## The pixel and the question

An event-driven pixel reports an ON event when the logarithm of the light intensity has risen by a threshold $\theta$ since the last reset. The comparator that makes this decision has an offset that differs from pixel to pixel. How far does $\theta$ spread as a result?

The signal passes through three stages.

1. **Log front end.** The photodiode current $I$ flows through an n-channel transistor in subthreshold saturation. Its source is the photodiode node, which an ideal feedback amplifier holds at a fixed voltage $V_S$ by driving the gate. The gate voltage $V_p$ is the output. Voltages are referred to the transistor's bulk.
2. **Differencing stage.** An ideal unity-gain buffer passes $V_p$ to a capacitor $C_1$, which leads to the input node X of an ideal inverting amplifier. A capacitor $C_2$ connects X to the amplifier output $V_o$. The voltage of X is fixed, and $A=C_1/C_2$.
3. **Comparator.** It trips when $V_o$ has fallen by $V_d+v$ from its reset level. Here $V_d>0$ is the nominal distance, the same in all pixels, and $v$ is the pixel's offset, referred to the comparator input.

Over the pixels, $v$ has mean zero and standard deviation $s_{os}$, and every pixel has $v>-V_d$. The current is proportional to the intensity, with no dark current. Temperature $T$, slope factor $n$ and gain $A$ are equal in all pixels. Logarithms are natural, $U_T=kT/q$ with $q$ the elementary charge, and

$$L=\ln\frac{I}{I_r},$$

where $I_r$ is the current at reset. The threshold $\theta$ is the value of $L$ at which the pixel trips, and $s_\theta$ is its standard deviation over the pixels.

**Predict first.** Should a larger gain $A$ widen or narrow the spread of $\theta$? Write down your guess; both routes below will test it.

## Route 1: charge balance between two settled states

This route compares the pixel at reset with the pixel at the moment of tripping. Time does not enter.

**Step 1: from current to voltage.** In subthreshold saturation,

$$I=I_0\exp\!\left(\frac{V_G/n-V_S}{U_T}\right).$$

The output is the gate voltage, so set $V_G=V_p$ and solve:

$$V_p=nV_S+nU_T\ln\frac{I}{I_0}.$$

**Pause and predict.** $I_0$ and $V_S$ may differ from pixel to pixel. Which of them survives when you subtract the reset value of $V_p$?

Neither does. The subtraction leaves

$$\Delta V_p=nU_T\ln\frac{I}{I_r}=nU_TL .$$

The factor $n$ stands in the numerator because the output is taken at the gate: the gate must move by $n$ volts to do the work of one volt at the source.

**Step 2: from front end to comparator.** After the reset switch opens, without injecting charge, node X is isolated. The charge on its capacitor plates is

$$Q=C_1(V_X-V_p)+C_2(V_X-V_o).$$

**Pause and predict.** $Q$ and $V_X$ are both constant. What must $V_o$ do when $V_p$ rises?

It must fall, since $C_1\Delta V_p+C_2\Delta V_o=0$. Hence

$$\Delta V_o=-A\,\Delta V_p=-A\,nU_T\,L .$$

**Step 3: the trip condition.** The comparator trips when $-\Delta V_o=V_d+v$. At that moment $L=\theta$, so

$$\theta=\frac{V_d+v}{A\,nU_T}.$$

**Step 4: from one pixel to the array.** The threshold is a constant plus a multiple of $v$.

**Pause and predict.** What does the constant do to the standard deviation?

Nothing: it shifts all thresholds together. The multiplier scales the deviation, so

$$\boxed{\,s_\theta=\frac{s_{os}}{A\,n\,kT/q}\,}$$

The mean threshold is $\bar\theta=V_d/(A\,nU_T)$. A larger gain narrows the spread, because the fixed offset is then matched by a smaller change of light.

## Route 2: a light ramp and the times of the first events

This route starts again from the carriers in the transistor. It follows currents instead of charges, and it finds the spread from the times at which the pixels fire.

**Step 1: the stimulus.** After reset at $t=0$, let all pixels see an intensity that grows exponentially at a rate $r>0$:

$$I(t)=I_re^{rt},\qquad \frac{1}{I}\frac{dI}{dt}=r .$$

**Step 2: the slope of the front end.** A gate change $dV_G$ moves the surface potential of the channel by $d\psi=dV_G/n$, which defines the slope factor here. With the source voltage fixed, Boltzmann statistics make the electron density at the source end proportional to $e^{\psi/U_T}$. In saturation the density at the drain end is taken as zero, so the diffusion current is proportional to the density at the source end.

**Pause and predict.** By what fraction does the current change when the gate moves by $dV_G$?

$$\frac{dI}{I}=\frac{d\psi}{U_T}=\frac{dV_G}{nU_T}.$$

The feedback makes the channel current follow the photocurrent, so the gate has to rise at the steady rate

$$\frac{dV_p}{dt}=nU_T\,r .$$

**Step 3: the current through the capacitors.** The current that enters X through $C_1$ is $C_1\,dV_p/dt$, because $V_X$ is fixed. The amplifier input takes no current, so all of it continues through $C_2$:

$$C_1\frac{dV_p}{dt}=-C_2\frac{dV_o}{dt}.$$

The output therefore falls at the constant speed

$$S=-\frac{dV_o}{dt}=A\,nU_T\,r .$$

**Step 4: who has fired by time $t$?** Let $f(v)$ be the probability density of the offsets. A pixel has fired once $St\ge V_d+v$, so the fired fraction is

$$P(t)=\int_{-V_d}^{St-V_d}f(v)\,dv .$$

**Pause and predict.** How do you get the density of firing times from this fraction?

Differentiate with respect to the upper limit, and include the factor $S$ from the chain rule:

$$p(t)=\frac{dP}{dt}=S\,f(St-V_d).$$

**Step 5: mean and variance of the firing time.** Substitute $v=St-V_d$. Since $v$ has mean zero,

$$\bar t=\int_0^\infty t\,p(t)\,dt=\int_{-V_d}^{\infty}\frac{V_d+v}{S}f(v)\,dv=\frac{V_d}{S},$$

$$s_t^2=\int_0^\infty(t-\bar t)^2p(t)\,dt=\int_{-V_d}^{\infty}\frac{v^2}{S^2}f(v)\,dv=\frac{s_{os}^2}{S^2}.$$

**Step 6: back from time to light.** A pixel that fires at time $t$ has seen the log intensity rise by $rt$.

**Pause and predict.** Will the result depend on how fast you ramp the light?

$$s_\theta=r\,s_t=\frac{r\,s_{os}}{A\,nU_T\,r}=\frac{s_{os}}{A\,n\,kT/q}.$$

The rate cancels. A faster ramp squeezes the firing times together, but the light changes more in each unit of time.

## What each route assumes

Both routes use the pixel described at the start: ideal amplifiers and buffer, a reset without charge injection, no dark current, equal $T$, $n$ and $A$, and offsets of finite variance with $v>-V_d$. They differ in the rest.

| | Route 1 | Route 2 |
|---|---|---|
| Transistor | The exponential current law, with constant $n$ between the two states | Boltzmann statistics at the source end, diffusion, and $d\psi=dV_G/n$ with constant $n$ along the ramp |
| Capacitors | Conserved charge on node X | Equal currents through $C_1$ and $C_2$ |
| Light | A rise slow enough for all voltages to be settled at the trip | An exponential rise, followed without lag by circuit and comparator |
| Offsets | No probability density is needed | A probability density $f(v)$ |

## Put in the numbers

Take a model pixel with $A=20$ and $s_{os}=10$ mV at 300 K. Let its slope factor have the assumed value $n=1.3$, and let its nominal comparator distance have the assumed value $V_d=130$ mV.

**Pause and predict.** Which of these five values does $s_\theta$ not need?

It does not need $V_d$, which sets the mean threshold alone. Now work inward from the light:

- The thermal voltage is $U_T=25.9$ mV.
- One unit of $L$ moves the comparator input by $A\,nU_T=672$ mV.
- The threshold spread is $s_\theta=0.0149$.
- The mean threshold is $\bar\theta=0.193$.

A pixel with $v=0$ trips when the intensity has grown by a factor $e^{\bar\theta}=1.213$. A pixel with $v=+s_{os}$ waits for a factor 1.232.

The condition $v>-V_d$ can be met with this spread. A uniform offset distribution, for example, has half-width $\sqrt3\,s_{os}=17.3$ mV, which is smaller than $V_d$.

**Try it yourself.** Keep $s_{os}$, $n$ and $T$. Which gain brings the spread down to $s_\theta=0.01$?

**Answer.** Solve the boxed result for the gain:

$$A=\frac{s_{os}}{s_\theta\,nU_T}=29.8.$$

The plot below shows the threshold spread $s_\theta$ against the gain $A$, with $s_{os}=10$ mV, $n=1.3$ and $T=300$ K held fixed. The spread narrows as the gain grows, but each further step in gain brings less, and the curve meets the target of 0.01 at $A=29.8$.

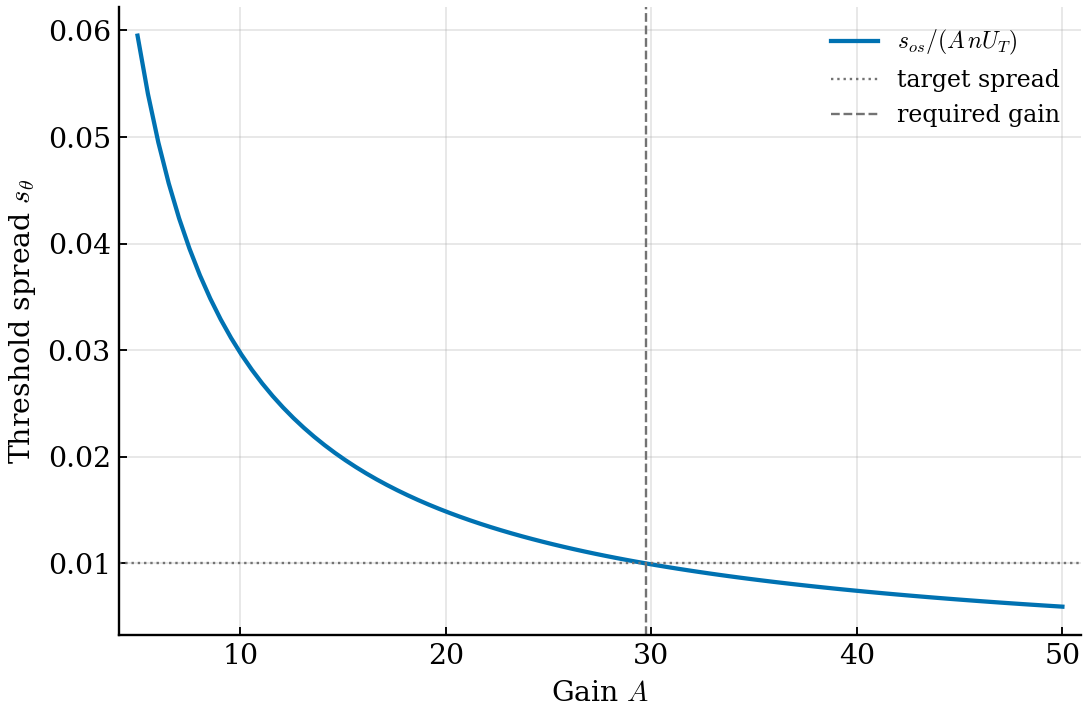

**One more.** An OFF comparator trips when $V_o$ has *risen* by $V_d+v$. What is the spread of its threshold, if its offsets have the same $s_{os}$?

**Answer.** The trip condition becomes $-A\,nU_TL=V_d+v$, so $L=-(V_d+v)/(A\,nU_T)$. The threshold changes sign, and its standard deviation is again $s_{os}/(A\,nU_T)$.